In a plasmon, the electrons of a metal slosh back and forth together, pulled back by the electric field that their own displacement creates. The five models here start from silver: one free s electron per atom, and in B to E also ten bound d electrons. Only D places the d electrons roughly where silver has them, with transitions starting at 4 eV; the others are invented for comparison. The spectra, calculated from simple oscillator formulas, show how readily each model takes up energy from a fast electron passing through it.

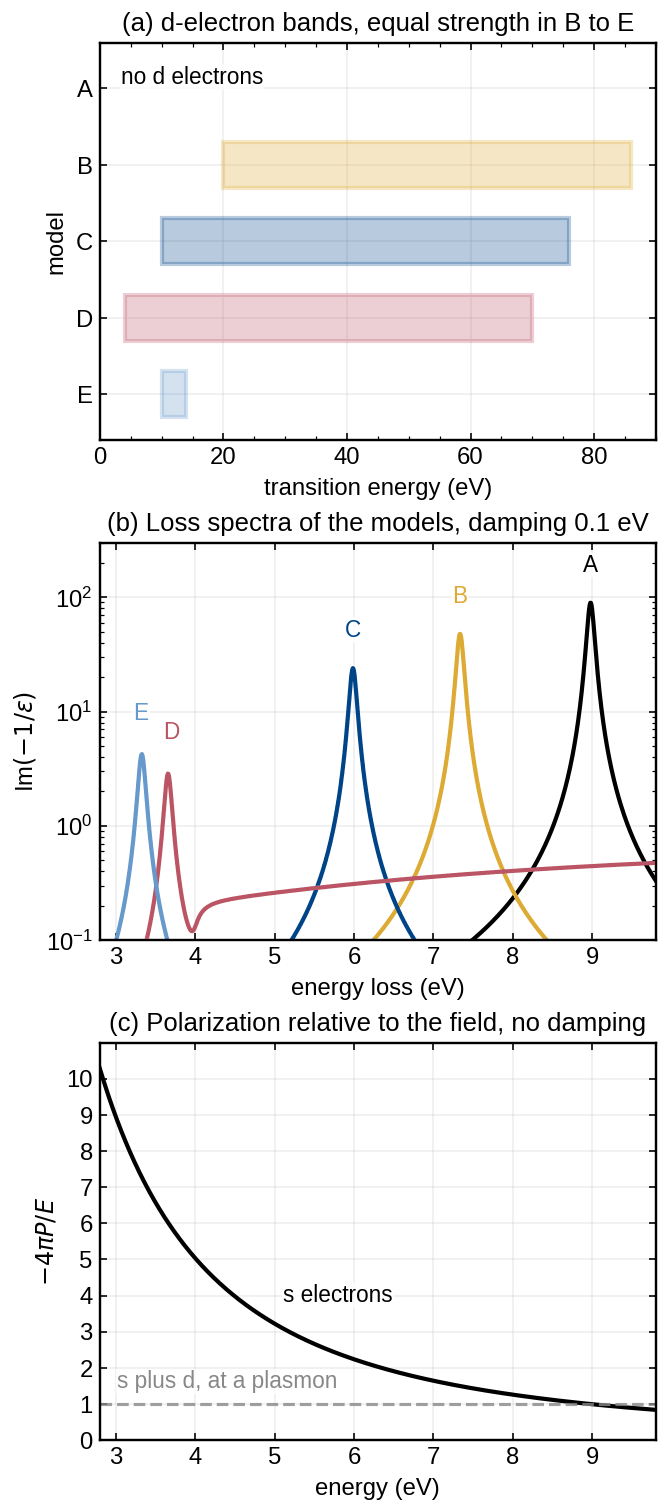

1. **Every d band pulls the peak down.** In panel (b), A stands furthest right. Adding ten electrons per atom might stiffen the oscillation, but here it slows it. The reason is timing. A bound electron driven more slowly than its natural frequency moves with the force; a free electron in an oscillating field moves against it. Compare each peak with the left end of its bar in panel (a): all four plasmons lie below their d transitions. The d electrons therefore work against the s electrons and weaken the restoring field.

2. **Distance matters, and so does crowding.** From B to C to D the bar keeps its width and slides to lower energy, and the peak follows. Now compare C with E. Their bars start at the same energy, yet their peaks are far apart. Transitions close above the plasmon respond most strongly. C has most of its strength far away, while E packs all of it into a few eV.

3. **Only the red curve fails to die away.** Just to the right of its peak, D dips and then climbs slowly. The turn comes where its bar begins: from there on, the d electrons can absorb energy themselves. The plasmon sits just below this range, which lets it stay narrow. That 4 eV edge was put into the model, so the peak's closeness to it is no prediction for real silver.

4. **In panel (c), the black curve meets the dashed line under peak A.** Here $E$ is the electric field and $P$ the polarization, the dipole moment per volume. In a plasmon no outside charge supplies the field, so the electrons must make all of it: $-4\pi P/E=1$ in total. In A the s electrons do this alone. At lower energies they have more time to move in each swing, and their contribution exceeds 1. The d electrons must cancel the excess.

5. **The gap between the two lines therefore measures something that has no curve of its own: the d electrons' response.** Try it for C. Its peak is at 6.0 eV, and straight below, the black curve reads about 2.2. The total must be 1, so the d electrons contribute

   $$1-2.2=-1.2 .$$

   They cancel $1.2/2.2$, or about 55%, of the s electrons' polarization.

   Now do the same for D. Find its peak, drop to the black curve, subtract 1, and divide by the value you read on the curve. You should find that more than four fifths is cancelled. The plasmon in this silver-like model is what remains of two large, opposed motions.

6. **The peak positions alone are enough.** The black curve falls as one over the energy squared and equals 1 at A's peak. If $\Omega$ is the energy of a plasmon and $\Omega_A$ that of A, the s contribution is $(\Omega_A/\Omega)^2$, and the cancelled fraction is

   $$1-\left(\frac{\Omega}{\Omega_A}\right)^2 .$$

   A plasmon at half of A's energy would thus mean three quarters cancelled, not one half. Use this on E, and you can say which d band opposes the s electrons most completely, without knowing where its transitions lie.